# Gravity sag of a wafer resting on an edge ring

**Problem.** A horizontal wafer of diameter $2R$ = 150 mm and thickness $t$ = 350 µm rests on a ring at its rim, with $g$ = 9.81 m/s². As a model of a silicon carbide wafer, take a homogeneous isotropic solid with assumed Young's modulus $E$ = 450 GPa, assumed Poisson ratio $\nu$ = 0.2 and assumed density $\rho$ = 3200 kg/m³. The numerical results belong to this model, not to the material.

(a) Write down the energy. (b) Minimise it with two basis functions. (c) Compare with the general plate equation. (d) Evaluate the sag and correct a shape measurement.

## (a) Premises and energy

We use linear Kirchhoff plate theory: $t\ll R$, plane stress, normals that stay straight and normal to the mid-surface, and a deflection small compared with $t$, with mid-surface stretching omitted. The deflection $w(r)$ is axisymmetric, smooth and positive downward. The ring is a simple support: it imposes $w(R)=0$ and leaves the rim slope free.

At a depth $z$ below the mid-surface the radial and hoop strains are $\varepsilon_r=-zw''$ and $\varepsilon_\theta=-zw'/r$, where primes denote $d/dr$. The elastic energy density is

$$\frac{E}{2(1-\nu^2)}\left(\varepsilon_r^2+\varepsilon_\theta^2+2\nu\varepsilon_r\varepsilon_\theta\right).$$

Integration over the volume gives the bending energy

$$U=\pi D\int_0^R\left[w''^2+\frac{w'^2}{r^2}+2\nu\frac{w'w''}{r}\right]r\,dr,\qquad D=\frac{Et^3}{12(1-\nu^2)}.$$

The weight per unit area is $q=\rho gt$, so the total potential energy is

$$\Pi=U-2\pi q\int_0^R w\,r\,dr .$$

## (b) Two basis functions

With $s=r/R$, every even polynomial of degree at most four that vanishes at the rim has the form

$$w=a\,(1-s^2)+b\,(1-s^2)^2 .$$

The first function is a bowl of uniform curvature; the second has zero slope at the rim. The curvatures are

$$w''=\frac{-2a+b\,(12s^2-4)}{R^2},\qquad \frac{w'}{r}=\frac{-2a+b\,(4s^2-4)}{R^2}.$$

The term in $ab$ is proportional to $\int_0^1(16s^2-8)\,s\,ds=0$, so the two amplitudes decouple:

$$\Pi=\frac{\pi D}{R^2}\left[4(1+\nu)a^2+\frac{32}{3}b^2\right]-\pi qR^2\left(\frac a2+\frac b3\right).$$

Setting $\partial\Pi/\partial a=\partial\Pi/\partial b=0$ gives

$$a=\frac{qR^4}{16(1+\nu)D},\qquad b=\frac{qR^4}{64D}.$$

The centre sag is $w_0=a+b$. Inserting $q$ and $D$,

$$\boxed{w_0=\frac{5+\nu}{1+\nu}\,\frac{qR^4}{64D}=\frac{3\rho g(1-\nu)(5+\nu)R^4}{16Et^2}}$$

and the whole profile is

$$w(r)=w_0\,(1-s^2)\left(1-\frac{1+\nu}{5+\nu}\,s^2\right).$$

The load grows as $t$ and the stiffness as $t^3$, which accounts for the factor $t^{-2}$.

## (c) Comparison with the general statement

Add to $w$ any smooth axisymmetric function $\eta$ with $\eta(R)=0$. Two integrations by parts give

$$\Pi[w+\eta]-\Pi[w]=2\pi\int_0^R\left(D\nabla^4w-q\right)\eta\,r\,dr-2\pi R\,M_r(R)\,\eta'(R)+U[\eta],$$

where $\nabla^2w=w''+w'/r$ and $M_r=-D(w''+\nu w'/r)$ is the radial bending moment per unit length. Equilibrium requires the terms linear in $\eta$ to vanish:

$$D\nabla^4w=q,\qquad M_r(R)=0 .$$

Using $\nabla^4s^2=0$ and $\nabla^4s^4=64/R^4$, the two parts of the solution contribute as follows.

| Part | $D\nabla^4w$ | $M_r(R)$ | Share of $w_0$ |
|---|---|---|---|
| $a(1-s^2)$ | $0$ | $+qR^2/8$ | $4/(5+\nu)$ |
| $b(1-s^2)^2$ | $q$ | $-qR^2/8$ | $(1+\nu)/(5+\nu)$ |
| Sum | $q$ | $0$ | $1$ |

The second part alone is the solution for a clamped rim. The first part cancels its rim moment, and the sum satisfies both general conditions.

What remains of the energy difference is $U[\eta]$. For $|\nu|<1$ its integrand is a positive definite form in the two curvatures, so $U[\eta]>0$ unless $\eta=0$. The two-function result is therefore the exact and unique minimum under the premises of (a), and further basis functions cannot change it. The bowl alone fails both conditions, so degree four is the lowest that suffices.

## (d) Numbers and shape correction

The model has $q$ = 11.0 Pa and $D$ = 1.67 N m.

| Quantity | Value (µm) |
|---|---|
| Bowl amplitude $a$ | 10.81 |
| Clamped-rim amplitude $b$ | 3.24 |
| Centre sag $w_0$ | **14.05** |

The bowl alone yields 76.9% of the sag. The ratios $w_0/t$ = 0.040 and $t/R$ = 0.0047 are small, as the premises require.

The full sag follows the bowl near the ring, where the clamped-rim part vanishes with zero slope, and exceeds it most at the centre, by $b$ = 3.24 µm. The plot shows $w(r)$ and its two parts from the centre to the rim, counted positive downward, for the model wafer with $R$ = 75 mm, $t$ = 350 µm and $\nu$ = 0.2.

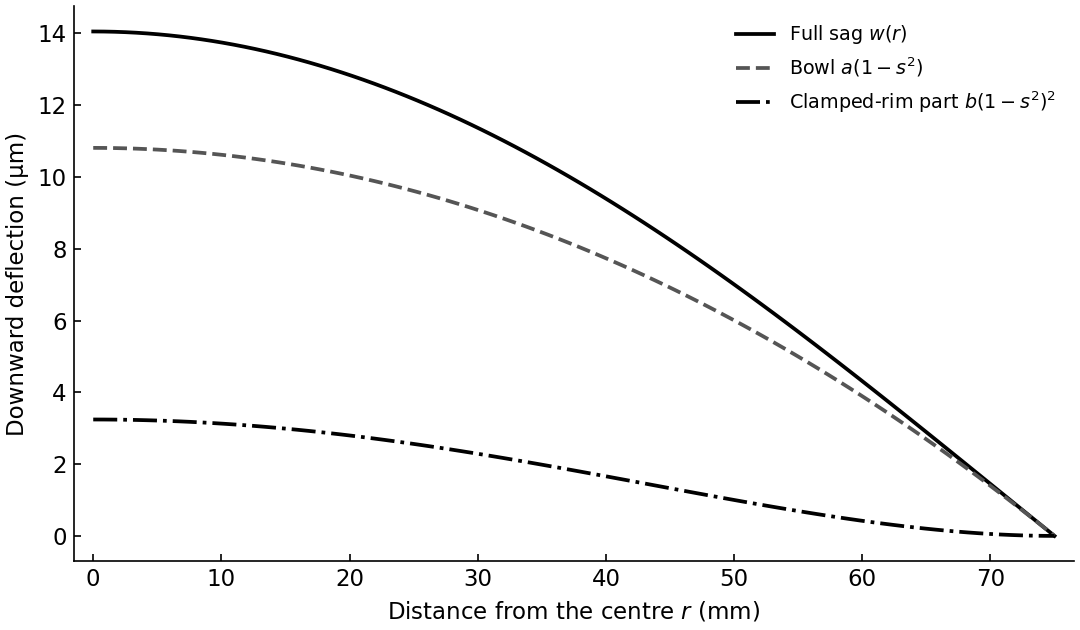

Let $h(r)$ be the measured height of the mid-surface above the plane of the rim, positive upward. Take the gravity-free shape $h_0(r)$ to be axisymmetric and small compared with $t$, so that the wafer touches the ring all round and the deflections add linearly. Then $h=h_0-w$, and the correction is

$$h_0(r)=h(r)+w(r).$$

Suppose the centre reading is $h(0)$ = −9 µm. The gravity-free bow is then $h_0(0)$ = +5.05 µm: a wafer that appears as a bowl on the ring is a dome without gravity.

If polishing removes 10 µm of thickness, the $t^{-2}$ law raises the sag to 14.89 µm. Keeping the old correction would misread the increase of 0.84 µm as a change of bow, so the correction must be recomputed with the new thickness.